# The Schwinger model solved by two routes

**Problem.** For QED in 1+1 dimensions with one massless flavour, find the vacuum polarisation, the boson mass, the potential $V(r)$ between static external charges $\pm Q$, and the fermion condensate. Find the string tension to first order in a fermion mass $m$, and evaluate the results for integer charges $Q=Ne$.

**Conventions.** Take $\hbar=c=1$, $g^{\alpha\beta}=\mathrm{diag}(1,-1)$ and

$$\mathcal L=-\tfrac14F_{\alpha\beta}F^{\alpha\beta}+\bar\psi\left[i\gamma^\alpha(\partial_\alpha+ieA_\alpha)-m\right]\psi .$$

The coupling $e>0$ has the dimension of mass, and Gauss's law reads $\partial_xE=\rho$. We abbreviate $\mu=e/\sqrt\pi$, write $\gamma_E$ for Euler's constant, and set $V(0)=0$. The polarisation tensor is defined by the quadratic term that the fermions add to the action,

$$\frac12\int\frac{d^2q}{(2\pi)^2}\,A_\alpha(-q)\,\Pi^{\alpha\beta}(q)\,A_\beta(q).$$

The tension $\sigma$ is the slope of $V$ at $\mu r\gg1$. Until it is calculated, $m=0$.

## Route A: the Euclidean functional integral

### A1. Fermion propagator in a given field

The Euclidean action is $\int d^2x\,(\bar\psi\gamma_iD_i\psi+\tfrac12B^2)$, with $D_i=\partial_i+ieA_i$ and $B=\partial_1A_2-\partial_2A_1$. Choose $\gamma_1,\gamma_2,\gamma_5$ as the three Pauli matrices and $\epsilon_{12}=1$. A gauge transformation removes the longitudinal part of the potential and leaves

$$A_i=\epsilon_{ij}\partial_jb,\qquad B=-\nabla^2b .$$

Then $D_1\pm iD_2=\exp(\mp eb)\,(\partial_1\pm i\partial_2)\exp(\pm eb)$, so that

$$\gamma_iD_i=\exp(e\gamma_5b)\,\gamma_i\partial_i\,\exp(e\gamma_5b).$$

The free propagator is $\gamma_iz_i/2\pi z^2$ with $z=x-y$, and it anticommutes with $\gamma_5$. The inverse of the Dirac operator is therefore

$$G(x,y)=\exp\left(-e\gamma_5[b(x)-b(y)]\right)\frac{\gamma_iz_i}{2\pi z^2}.\tag{1}$$

### A2. Determinant and boson mass

For $\Gamma=-\ln\det(\gamma_iD_i)$ we have $\delta\Gamma/\delta A_i=-ie\,\mathrm{tr}[\gamma_iG(x,x)]$. Define the coincident limit by splitting the points, multiplying by the phase $\exp(ie\int_y^xA_jdx_j)$ that makes $G$ gauge invariant, and averaging over the direction of $z$. With $\mathrm{tr}(\gamma_i\gamma_5\gamma_j)=-2i\epsilon_{ij}$ the trace becomes

$$\frac{z_i+ie\,\epsilon_{ij}z_j\,(z\cdot\partial b)+ie\,z_i\,(z\cdot A)}{\pi z^2}+O(z).$$

The first term averages to zero. Since $z_iz_j/z^2$ averages to $\delta_{ij}/2$, each of the other two gives $ieA_i/2\pi$. Hence

$$\frac{\delta\Gamma}{\delta A_i}=\frac{e^2}{\pi}A_i,\qquad \Gamma=\frac{\mu^2}{2}\int d^2x\,A_iA_i ,\tag{2}$$

where $A_i$ is the transverse potential. Because $\Gamma$ is quadratic, fermion loops with more than two photon legs sum to zero, and the photon self-energy has no further corrections. Restoring the transverse projector and continuing to real time gives, to all orders in $e$,

$$\boxed{\Pi^{\alpha\beta}=\frac{e^2}{\pi}\left(g^{\alpha\beta}-\frac{q^\alpha q^\beta}{q^2}\right)}\tag{3}$$

The full action is now $\tfrac12\int d^2x\,[(\nabla^2b)^2+\mu^2(\nabla b)^2]$. In momentum space,

$$\langle bb\rangle=\frac1{k^2(k^2+\mu^2)},\qquad\langle bB\rangle=\frac1{k^2+\mu^2},\qquad\langle BB\rangle=1-\frac{\mu^2}{k^2+\mu^2}.\tag{4}$$

The field strength is Gaussian, and its correlator is a contact term plus a single pole. It describes a free boson of mass $\mu$.

### A3. Static potential

The transverse photon propagator is $1/(k^2+\mu^2)$. The static pair is a conserved source with $|\rho(k)|^2=2Q^2(1-\cos kr)$. Closing the contour on the pole $k=i\mu$ gives

$$\boxed{V(r)=Q^2\int\frac{dk}{2\pi}\,\frac{1-\cos kr}{k^2+\mu^2}=\frac{Q^2}{2\mu}\left[1-\exp(-\mu r)\right]}\tag{5}$$

### A4. Condensate

Let $S_\pm=\bar\psi P_\pm\psi$ with $P_\pm=(1\pm\gamma_5)/2$. In a fixed field, Wick's theorem and (1) give

$$\langle S_+(x)S_-(0)\rangle_b=-\mathrm{tr}\left[P_+G(x,0)P_-G(0,x)\right]=\frac{\exp X}{4\pi^2x^2},\qquad X=-2e[b(x)-b(0)].$$

The Gaussian average of $\exp X$ is $\exp(\tfrac12\langle X^2\rangle)$. From (4),

$$\tfrac12\langle X^2\rangle=\frac{2e^2}{\pi}\int_0^\infty\frac{1-J_0(k|x|)}{k(k^2+\mu^2)}\,dk=2\left[\ln\frac{\mu|x|}{2}+\gamma_E+K_0(\mu|x|)\right],$$

with $J_0$ and $K_0$ the Bessel and modified Bessel functions. The logarithm cancels the factor $1/x^2$:

$$\langle S_+(x)S_-(0)\rangle=\left(\frac{\mu\exp\gamma_E}{4\pi}\right)^2\exp\left[2K_0(\mu|x|)\right].\tag{6}$$

At large distance $K_0\to0$, and cluster decomposition equates the limit to $\langle S_+\rangle\langle S_-\rangle$. In real time the two operators are Hermitian conjugates, so $\langle S_\pm\rangle=-\tfrac12\Sigma\exp(\pm i\theta)$, where the angle $\theta$ labels the vacuum. We take $\theta=0$, which minimises $m\langle\bar\psi\psi\rangle$ for $m>0$:

$$\boxed{\langle\bar\psi\psi\rangle=-\Sigma,\qquad\Sigma=\frac{\mu\exp\gamma_E}{2\pi}}\tag{7}$$

### A5. String tension

Let the external charges trace a large loop enclosing a region $\mathcal R$. By Stokes's theorem the weight acquires a factor $\exp Y$, with $Y=-iQ\int_{\mathcal R}B\,d^2z$. The normalised Gaussian average then multiplies (6) by $\exp\langle XY\rangle$, where

$$\langle XY\rangle=2ieQ\int_{\mathcal R}d^2z\,[\Delta(x-z)-\Delta(z)],\qquad\Delta(z)=\frac{K_0(\mu|z|)}{2\pi}.$$

Place $x$ deep inside $\mathcal R$ and the origin far outside. Since $\int\Delta\,d^2z=1/\mu^2$, the exponent is $2ieQ/\mu^2=2\pi iQ/e$. Between the charges, $\langle S_\pm\rangle$ is thus multiplied by $\exp(\pm2\pi iQ/e)$.

To first order, a mass adds the energy density $m\langle S_++S_-\rangle$. This is $-m\Sigma\cos(2\pi Q/e)$ inside and $-m\Sigma$ outside. As (5) has no slope at large $r$, the difference is the tension:

$$\boxed{\sigma=m\Sigma\left[1-\cos\frac{2\pi Q}{e}\right]}\tag{8}$$

## Route B: Hamiltonian bosonisation

### B1. Density algebra

Here $x$ is the spatial coordinate. Free right and left movers $\psi_R,\psi_L$ have energies $\pm k$. In a periodic box of length $L$, with right-mover annihilation operators $c_k$, define $n_R(p)=\sum_kc_k^\dagger c_{k+p}$. For $p>0$,

$$[n_R(p),n_R(-p)]=\sum_k\left(c_k^\dagger c_k-c_{k+p}^\dagger c_{k+p}\right)=\frac{pL}{2\pi}.$$

The sum telescopes to the number of levels in an interval $p$, because deep levels are filled and high levels are empty. Left movers give the opposite sign. For $L\to\infty$, the density $n=n_R+n_L$ and current $j=n_R-n_L$ obey

$$[n(x),j(y)]=-\frac i\pi\,\delta'(x-y).$$

This algebra is realised by a canonical pair $[\phi(x),P(y)]=i\delta(x-y)$ through

$$n=\frac{\partial_x\phi}{\sqrt\pi},\qquad j=-\frac{P}{\sqrt\pi}.$$

Kronig's identity for a linear spectrum expresses the kinetic energy, up to a constant, as

$$H_0=\pi\int dx\,(n_R^2+n_L^2)=\frac12\int dx\,\left[P^2+(\partial_x\phi)^2\right].$$

### B2. The mass operator

The operator $O=\psi_R^\dagger\psi_L$ commutes with $n$ and satisfies $[j(y),O(x)]=2\delta(x-y)O(x)$. So does $\exp(-2i\sqrt\pi\phi)$, and the bosonisation theorem identifies the two up to a constant $C$.

Regulate $\phi$ by a factor $\exp(-a|p|/2)$ on each mode. In the free theory,

$$\langle O(x)O^\dagger(0)\rangle=|C|^2\exp\left[-2\int_0^\infty\frac{dp}{p}\exp(-ap)(1-\cos px)\right]=\frac{|C|^2a^2}{x^2+a^2}.$$

For $|x|\gg a$ this must equal the product of two free equal-time fermion correlators, $1/4\pi^2x^2$. Hence $|C|=1/2\pi a$. We fix the origin of $\phi$ by taking $C$ negative:

$$\bar\psi\psi=O+O^\dagger=-\frac1{\pi a}\cos(2\sqrt\pi\,\phi).\tag{9}$$

### B3. Polarisation

In the gauge $A_1=0$, a prescribed field $E=-\partial_xA_0$ adds the energy $e\int nA_0\,dx=\mu\int\phi E\,dx$. The equation of motion is $(\partial_t^2-\partial_x^2)\phi=-\mu E$, so the response $\phi=\mu E/q^2$ is linear at any field strength. Substituting it into the action gives $-\mu^2|E|^2/2q^2$ for each Fourier mode. The identity

$$A_\alpha^*\left(g^{\alpha\beta}-\frac{q^\alpha q^\beta}{q^2}\right)A_\beta=-\frac{|q_0A_1-q_1A_0|^2}{q^2}=-\frac{|E|^2}{q^2}$$

turns this into (3).

### B4. Spectrum and screening

Now let the field be dynamical, with $+Q$ at $-r/2$ and $-Q$ at $r/2$. Gauss's law integrates to $E=\mu\phi+\mathcal E+e\theta/2\pi$, where $\mathcal E=Q$ between the charges and $\mathcal E=0$ outside. The last term is the integration constant, and we again take $\theta=0$. Adding the field energy gives

$$H=\frac12\int dx\,\left[P^2+(\partial_x\phi)^2+(\mu\phi+\mathcal E)^2\right].\tag{10}$$

For $Q=0$ this is the Hamiltonian of a free boson of mass $\mu$.

The charges displace $\phi$ by a static profile $\phi_c$ and leave the fluctuations unchanged. The profile obeys $\phi_c''=\mu(\mu\phi_c+\mathcal E)$. The decaying solution with continuous value and slope is

$$\phi_c=-\frac Q\mu\begin{cases}1-\exp(-\mu r/2)\cosh\mu x,&|x|<r/2,\\ \sinh(\mu r/2)\exp(-\mu|x|),&|x|>r/2.\end{cases}$$

Integration by parts gives $\int\phi_c'^2\,dx=-\int\mu\phi_cE\,dx$, so the energy is

$$V=\frac12\int\mathcal EE\,dx=\frac{Q^2}{2}\exp(-\mu r/2)\int_{-r/2}^{r/2}\cosh\mu x\,dx=\frac{Q^2}{2\mu}\left[1-\exp(-\mu r)\right].$$

This is (5). The charge induced on the half-line $x<0$ is $\mu\phi_c(0)$, which tends to $-Q$ at large $r$: the screening is complete for any $Q$.

The potential $V$ at $m=0$ is plotted in units of $Q^2/\mu$ against $\mu r$, so that one curve holds for every $Q$. For $\mu r\ll1$ it follows the unscreened Coulomb line $Q^2r/2$. It bends away on the scale of the screening length $1/\mu$ and saturates at $Q^2/2\mu$, so the massless theory has no string tension.

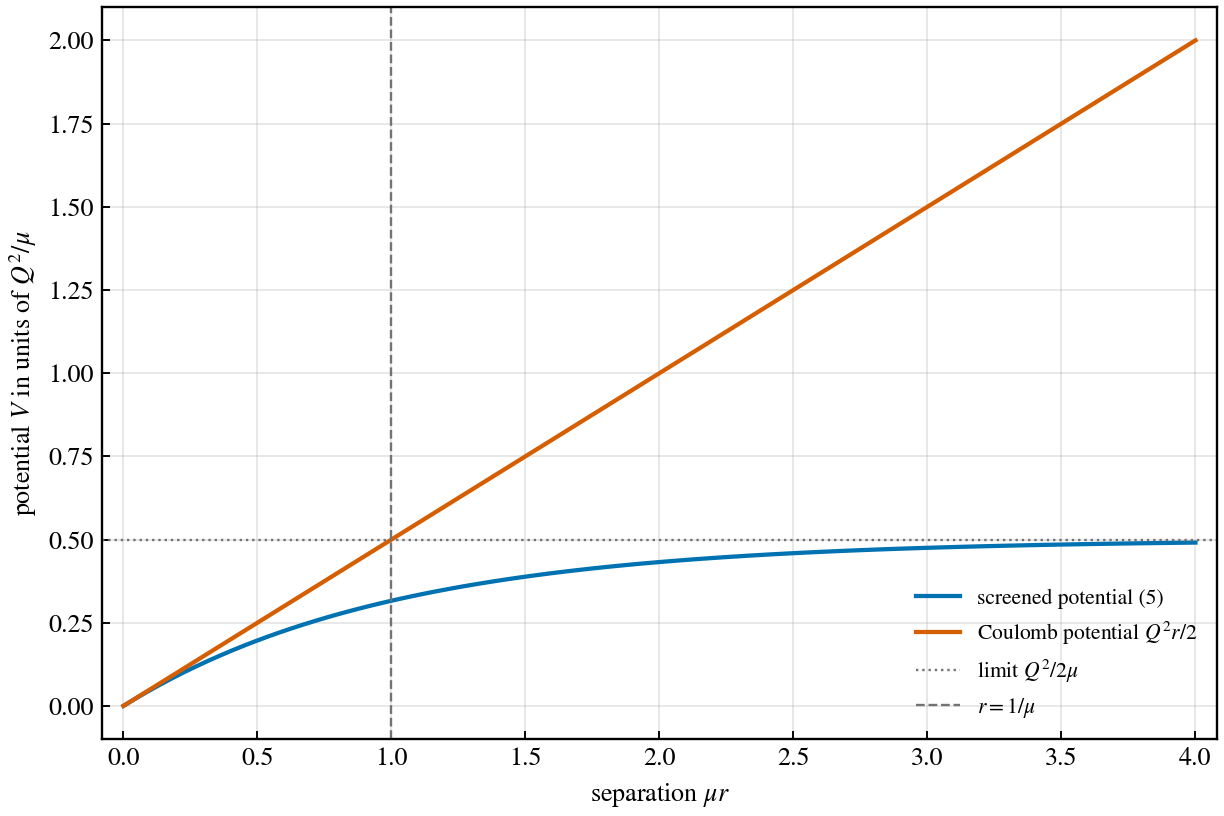

### B5. Condensate and tension

In the ground state of (10) with $Q=0$, as $a\to0$,

$$\langle\phi^2\rangle=\frac1{2\pi}\int_0^\infty\frac{\exp(-ap)\,dp}{\sqrt{p^2+\mu^2}}\to\frac1{2\pi}\left[\ln\frac2{\mu a}-\gamma_E\right].$$

The state is Gaussian, so (9) gives

$$\langle\bar\psi\psi\rangle=-\frac{\exp(-2\pi\langle\phi^2\rangle)}{\pi a}=-\frac{\mu\exp\gamma_E}{2\pi}.$$

The regulator cancels, and this is (7). With the charges present, the same average is $-\Sigma\cos(2\sqrt\pi\phi_c)$. The first-order energy shift relative to the vacuum is

$$\delta V=m\Sigma\int dx\,\left[1-\cos(2\sqrt\pi\,\phi_c)\right].$$

For $\mu r\gg1$, $\phi_c=-Q/\mu$ between the charges, apart from end regions of width of order $1/\mu$. Since $2\sqrt\pi/\mu=2\pi/e$, the slope of $\delta V$ is (8).

## Values and integer charges

The boson mass is $\mu/e$ = 0.564, and the condensate is $\Sigma/e$ = 0.160. For $Q=Ne$ the potential (5) starts with the Coulomb slope $N^2e^2/2$ and saturates at $V(\infty)=\sqrt\pi N^2e/2$, that is 0.886 $N^2e$.

The tension (8) is largest at half-integer $Q/e$, where it equals 0.320 $me$, and it vanishes for $Q=Ne$. Route B extends this zero beyond first order in the limit $r\to\infty$, where $\mathcal E$ between the charges becomes a uniform background. Because $\mu\sqrt\pi=e$, the shift $\phi\to\phi-N\sqrt\pi$ removes a uniform $\mathcal E=Ne$ from (10) and leaves (9) unchanged. The ground-state energy densities in the uniform backgrounds $\mathcal E=Ne$ and $\mathcal E=0$ are therefore equal for any $m$.

## What each route assumes

**Both routes** take one flavour, infinite space, zero temperature, static point charges and $\theta=0$. Equations (3), (5) and (7) hold at $m=0$ to all orders in $e$. Equation (8) is the term of first order in $m$, taken at $\mu r\gg1$.

**Route A** assumes:

- The current is regulated gauge invariantly. The phase inserted in A2 supplies half of the coefficient in (2).
- The integral runs over fields of zero total flux, with $b$ bounded, so that (1) inverts the Dirac operator.
- These fields give the chirally neutral correlator (6) of a vacuum that obeys cluster decomposition. This premise is needed because $\mathrm{tr}(P_\pm G)=0$, so the condensate is obtained from the two-point function, with its phase left free.

**Route B** assumes:

- States differ from the filled Dirac sea by excitations of finite energy, which fixes the density commutator.
- The bosonisation theorem holds for the linear spectrum, and $L\to\infty$ is taken before the gauge $A_1=0$ is imposed.
- The operator $\bar\psi\psi$ keeps the short-distance normalisation of the free theory, with the same regulator in (9) and in $\langle\phi^2\rangle$.
- The vacuum is selected by the integration constant in Gauss's law. The condensate is then a one-point function, and cluster decomposition is not a separate premise.